# Magnetoelectric hybrid subbands and magnetic depopulation of a quantum wire

A narrow inversion channel in a perpendicular magnetic field confines its electrons in two ways at once: electrostatically by the channel walls, and magnetically by the Lorentz force. This guide derives the resulting subbands and counts how many are filled as the field rises. At each **Predict** prompt, stop and commit to an answer before reading on.

## 1. Premises and conventions

The inversion layer lies in the $xy$ plane, and the wire runs along $x$.

- **Single layer state.** Motion along $z$ stays in one bound state, whose energy is set to zero.
- **Mass.** Motion in the plane has an isotropic, parabolic dispersion with effective mass $m$.
- **Confinement.** The lateral potential is $V(y)=\tfrac12 m\omega_0^2y^2$, with $\omega_0>0$ independent of field and filling.
- **Field.** $\mathbf B=B\hat{\mathbf z}$ with $B\ge 0$. The electron charge is $-e$ with $e>0$, and $\omega_c=eB/m$.
- **Degeneracy.** There are $g_v$ equivalent valleys. Spin and valley splittings are omitted, so each orbital state holds $g=2g_v$ electrons.
- **Filling.** The electrons are independent, the temperature is zero, and the number of electrons per unit length, $n_{1D}>0$, is fixed. The wire length $L$ tends to infinity under periodic boundary conditions.

Subbands are numbered $n=0,1,2,\dots$, while $N$ denotes how many are occupied. A subband counts as occupied if its bottom lies below the Fermi energy $E_F$.

## 2. Reduce the problem to one coordinate

Choose the Landau gauge $\mathbf A=(-By,0,0)$. Its curl has the $z$ component $\partial_xA_y-\partial_yA_x=B$, as required. For charge $-e$ the kinetic momentum is $\mathbf p+e\mathbf A$, so

$$
H=\frac{(p_x-eBy)^2}{2m}+\frac{p_y^2}{2m}+\frac12m\omega_0^2y^2 .
$$

**Predict.** Which momentum component is conserved in this gauge?

The coordinate $x$ does not appear in $H$, so $p_x$ commutes with $H$. We can therefore write $\psi(x,y)=e^{ikx}\chi(y)$ and replace $p_x$ by $\hbar k$. With $eB=m\omega_c$, the function $\chi$ moves in the effective potential

$$
U_k(y)=\frac{(\hbar k-m\omega_cy)^2}{2m}+\frac12m\omega_0^2y^2 .
$$

Expanding the square gives

$$
U_k(y)=\frac{\hbar^2k^2}{2m}-\hbar k\omega_c\,y+\frac12m(\omega_0^2+\omega_c^2)y^2 .
$$

**Predict.** The potential is still a parabola in $y$. What is its frequency, and where is its minimum?

The quadratic coefficient defines the hybrid frequency

$$
\Omega=\sqrt{\omega_0^2+\omega_c^2}.
$$

Setting $dU_k/dy=-\hbar k\omega_c+m\Omega^2y$ to zero gives the centre

$$
y_k=\frac{\hbar k\,\omega_c}{m\Omega^2}.
$$

Completing the square about this point leaves the constant

$$
\frac{\hbar^2k^2}{2m}-\frac12m\Omega^2y_k^2
=\frac{\hbar^2k^2}{2m}\left(1-\frac{\omega_c^2}{\Omega^2}\right)
=\frac{\hbar^2k^2}{2m}\frac{\omega_0^2}{\Omega^2}.
$$

Hence

$$
U_k(y)=\frac12m\Omega^2(y-y_k)^2+\frac{\hbar^2k^2}{2m}\frac{\omega_0^2}{\Omega^2}.
$$

## 3. Read off the hybrid subbands

The remaining equation is that of a harmonic oscillator of frequency $\Omega$ centred at $y_k$. Displacing an oscillator leaves its level spacing unchanged, so the energies are

$$
\boxed{E_n(k)=\hbar\Omega\left(n+\tfrac12\right)+\frac{\hbar^2k^2}{2m}\frac{\omega_0^2}{\Omega^2}}
$$

The second term has the form $\hbar^2k^2/2M$ with the longitudinal mass

$$
M=m\frac{\Omega^2}{\omega_0^2}.
$$

A rising field therefore raises both the subband spacing $\hbar\Omega$ and the mass $M$.

**Predict.** What should remain if the field vanishes? What should remain if the confinement vanishes in a finite field?

At $B=0$ we have $\Omega=\omega_0$, $M=m$ and $y_k=0$, which is an electrostatic wire with free motion along $x$. For $\omega_0\to0$ at fixed $k$ and $B>0$, the energy becomes $\hbar\omega_c(n+\tfrac12)$, independent of $k$. These are Landau levels, with centres at $y_k=\hbar k/(eB)$.

## 4. Check the sign of the displacement

**Predict.** Do electrons moving towards $+x$ sit at positive or negative $y$?

The group velocity is

$$
v=\frac1\hbar\frac{dE_n}{dk}=\frac{\hbar k}{m}\frac{\omega_0^2}{\Omega^2},
\qquad\text{so}\qquad y_k=\frac{\omega_c}{\omega_0^2}\,v .
$$

For $B>0$, electrons with positive velocity are displaced to positive $y$, and those with negative velocity to negative $y$.

A force balance gives the same result. The Lorentz force on charge $-e$ moving at velocity $v\hat{\mathbf x}$ is $+evB\,\hat{\mathbf y}$. It balances the restoring force $-m\omega_0^2y\,\hat{\mathbf y}$ at $y=evB/(m\omega_0^2)=\omega_cv/\omega_0^2$.

## 5. Count the electrons

Periodic boundary conditions space the allowed $k$ values by $2\pi/L$. At zero temperature, an occupied subband is filled from $-k_n$ to $k_n$, where $E_n(k_n)=E_F$. It contributes $g\,(2k_n)/(2\pi)$ electrons per unit length. Summing over occupied subbands gives

$$
n_{1D}=\frac g\pi\sum_{n=0}^{N-1}k_n .
$$

Write the Fermi energy as $E_F=\nu\hbar\Omega$, with $\nu$ dimensionless. The condition $E_n(k_n)=E_F$ becomes

$$
\frac{\hbar^2k_n^2}{2m}\frac{\omega_0^2}{\Omega^2}
=\hbar\Omega\left(\nu-n-\tfrac12\right),
$$

and therefore

$$
k_n=\frac{\Omega}{\omega_0}\sqrt{\frac{2m\Omega}{\hbar}}\,
\sqrt{\nu-n-\tfrac12}.
$$

Inserting this into the density and collecting every quantity except $\nu$ on one side gives

$$
X=\sum_{n=0}^{N-1}\sqrt{\nu-n-\tfrac12},
\qquad
X\equiv\frac{\pi n_{1D}\,\omega_0}{g\,\Omega}\sqrt{\frac{\hbar}{2m\Omega}} .
$$

It is convenient to define a field-independent frequency $\Lambda$:

$$
\Lambda=\left(\frac{\pi n_{1D}\omega_0}{g}\sqrt{\frac{\hbar}{2m}}\right)^{2/3},
\qquad X=\left(\frac{\Lambda}{\Omega}\right)^{3/2}.
$$

**Predict.** The field makes each subband heavier. Does this oppose depopulation or assist it?

It assists it. At a given energy above the subband bottom, $k_n$ is proportional to $\sqrt M$, so a heavier subband holds more electrons. This supplies a factor $\Omega^{-1}$ in $X$, and the wider spacing supplies a further factor $\Omega^{-1/2}$. Both reduce $X$ as the field grows.

## 6. Find the depopulation fields

The sum on the right of the density equation is continuous in $\nu$. It is zero at $\nu=\tfrac12$ and strictly increasing above that value, so each $X>0$ fixes one $\nu$.

**Predict.** What is the sum when the Fermi energy just touches the bottom of subband $n=N$?

That bottom is at $\nu=N+\tfrac12$. The terms are then $\sqrt N,\sqrt{N-1},\dots,\sqrt1$, and their sum is

$$
S_N=\sum_{j=1}^{N}\sqrt j,\qquad S_0=0 .
$$

Exactly $N$ subbands are occupied when $N-\tfrac12<\nu\le N+\tfrac12$. Since the sum increases with $\nu$, this is equivalent to

$$
\boxed{S_{N-1}<\left(\frac{\Lambda}{\Omega}\right)^{3/2}\le S_N}
$$

As $B$ rises, $\Omega$ rises and the middle term falls, so $N$ steps down. This is magnetic depopulation: the total density stays fixed while electrons from the emptied subbands move into the lower ones.

Let $B_N$ be the field at which subband $n=N$ empties and $N$ subbands remain. Setting $X=S_N$ gives $\Omega=\Lambda S_N^{-2/3}$, and hence

$$
B_N=\frac me\sqrt{\Lambda^2S_N^{-4/3}-\omega_0^2}.
$$

This is a positive field if $S_N<(\Lambda/\omega_0)^{3/2}$, which means that subband $n=N$ was occupied at zero field.

**Predict.** Which function of $N$ turns the depopulation fields into a straight line against $B_N^2$?

Squaring and rearranging the last result gives

$$
S_N^{-4/3}=\frac{\omega_0^2}{\Lambda^2}+\frac{e^2}{m^2\Lambda^2}B_N^2 .
$$

The square root of intercept divided by slope is $m\omega_0/e$. If $m$ is known, this line gives $\omega_0$. Either coefficient then gives $\Lambda$, and with $g$ known the definition of $\Lambda$ gives $n_{1D}$.

## 7. Obtain the many-subband formula

The step condition contains a sum of square roots. To replace it by a closed formula, we bound $S_N$ by integrals for $N\ge1$.

**Lower bound.** The square root increases, so $\sqrt j>\int_{j-1}^{j}\sqrt x\,dx$. Summing from $j=1$ to $N$ gives

$$
S_N>\int_0^N\sqrt x\,dx=\tfrac23N^{3/2}.
$$

**Upper bound.** The square root is concave, so each chord lies below the curve:

$$
\tfrac12\left(\sqrt{j-1}+\sqrt j\right)<\int_{j-1}^{j}\sqrt x\,dx .
$$

Summing from $j=1$ to $N$ gives $S_N-\tfrac12\sqrt N<\tfrac23N^{3/2}$. The function $t^{3/2}$ is convex and lies above its tangent at $t=N$, so $\tfrac23(N+\tfrac12)^{3/2}\ge\tfrac23N^{3/2}+\tfrac12\sqrt N$. Combining the two statements,

$$
\tfrac23N^{3/2}<S_N<\tfrac23\left(N+\tfrac12\right)^{3/2}.
$$

**Predict.** Which smooth function of $X$ do these bounds suggest as an estimate of $N$?

Solving $X=\tfrac23\widetilde N^{3/2}$ gives $\widetilde N=(3X/2)^{2/3}$, or in full

$$
\boxed{\widetilde N(B)=\frac1\Omega\left[\frac{3\pi}{2g}\,n_{1D}\,\omega_0\sqrt{\frac{\hbar}{2m}}\right]^{2/3}}
$$

For spin degeneracy alone, $g=2$ and the numerical factor is $3\pi/4$. With two valleys, $g=4$ and it is $3\pi/8$.

The step condition also controls the error. From $X>S_{N-1}\ge\tfrac23(N-1)^{3/2}$ we get $\widetilde N>N-1$. From $X\le S_N<\tfrac23(N+\tfrac12)^{3/2}$ we get $\widetilde N<N+\tfrac12$. Therefore

$$
-1<\widetilde N-N<\tfrac12 ,
$$

and dividing by $N$ shows that $\widetilde N/N\to1$ as the number of occupied subbands grows.

**Predict.** How does $\widetilde N$ depend on $B$ at the two ends of the field range?

The bracket does not depend on $B$, so $\widetilde N\propto(\omega_0^2+\omega_c^2)^{-1/2}$. As $B\to0$ it approaches a constant, fixed by $n_{1D}$, $\omega_0$, $m$ and $g$. For $\omega_c\gg\omega_0$ it varies as $1/B$.

## 8. Numerical illustration: a narrow silicon MOSFET channel

Take a model narrow silicon MOSFET inversion channel with these assumed parameters: effective mass 0.2 $m_e$, where $m_e$ is the free-electron mass; valley degeneracy 2; confinement energy $\hbar\omega_0=$ 1 meV; and line density 2 × 10⁷ cm$^{-1}$. The degeneracy is then $g=$ 4. The results below belong to this model.

**Zero field.** Here $\Omega=\omega_0$, and the count parameter is $X=$ 21.7. It lies between $S_9=$ 19.3 and $S_{10}=$ 22.5, so 10 subbands are occupied.

**Depopulation fields.** The formula for $B_N$ gives these selected steps:

| Subbands remaining, $N$ | $S_N$ | $B_N$ (T) |
|---:|---:|---:|
| 9 | 19.3 | 0.707 |
| 6 | 10.8 | 2.13 |
| 4 | 6.15 | 3.61 |
| 3 | 4.15 | 4.91 |
| 2 | 2.41 | 7.26 |
| 1 | 1.00 | 13.3 |

**Predict.** Use the table to find how many subbands are occupied at 4 T.

This field lies between $B_4$ and $B_3$, so 4 subbands are occupied. The direct calculation agrees:

- The cyclotron energy is $\hbar\omega_c=$ 2.32 meV, and the hybrid spacing is $\hbar\Omega=$ 2.52 meV.
- The longitudinal mass has grown to $M/m=$ 6.36.
- The count parameter has fallen to $X=$ 5.41, which lies between $S_3$ and $S_4$.
- Solving the density equation gives $\nu=$ 4.02, so $E_F=$ 10.1 meV.
- The many-subband formula gives $\widetilde N=$ 4.04, which rounds to 4.

In the lowest subband, the two Fermi points have their centres at $y=\pm$ 75.5 nm. This displacement exceeds the oscillator length $\sqrt{\hbar/(m\Omega)}=$ 12.3 nm, so the centres of the two opposite-moving states are separated by more than twice that length. At 4 T the model channel has thus gone from 10 occupied subbands to 4, with its line density unchanged.

The plot below shows the Fermi energy and the bottoms of the five lowest subbands against field, for fixed $m=$ 0.2 $m_e$, $g_v=$ 2, $\hbar\omega_0=$ 1 meV and $n_{1D}=$ 2 × 10⁷ cm$^{-1}$; higher subbands, some of them occupied at low field, are not drawn. Each subband empties where its bottom rises through $E_F$, from $n=4$ at 3.61 T to $n=1$ at 13.3 T. Beyond the last crossing only $n=0$ remains occupied.

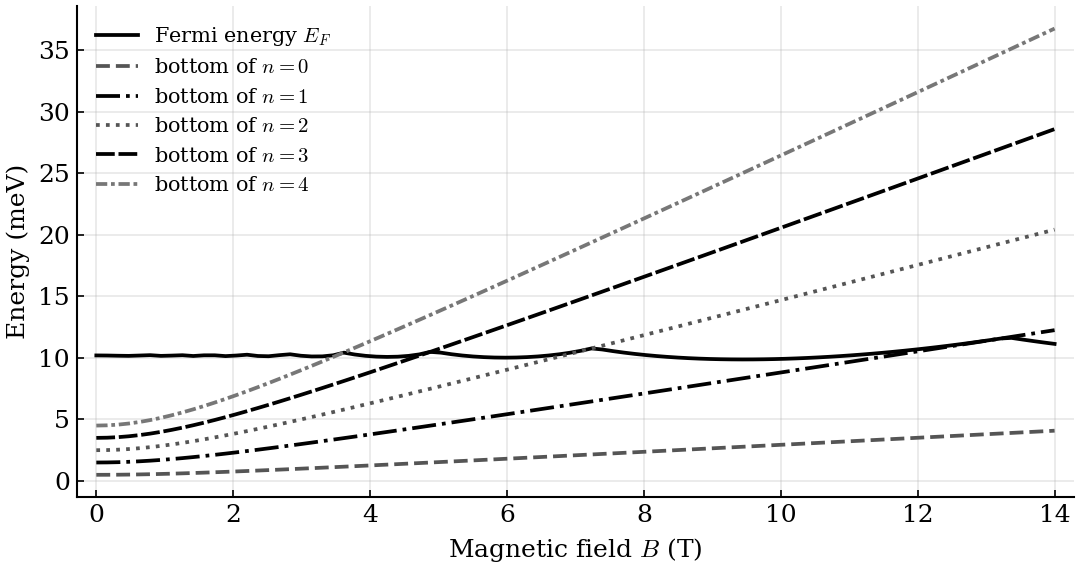

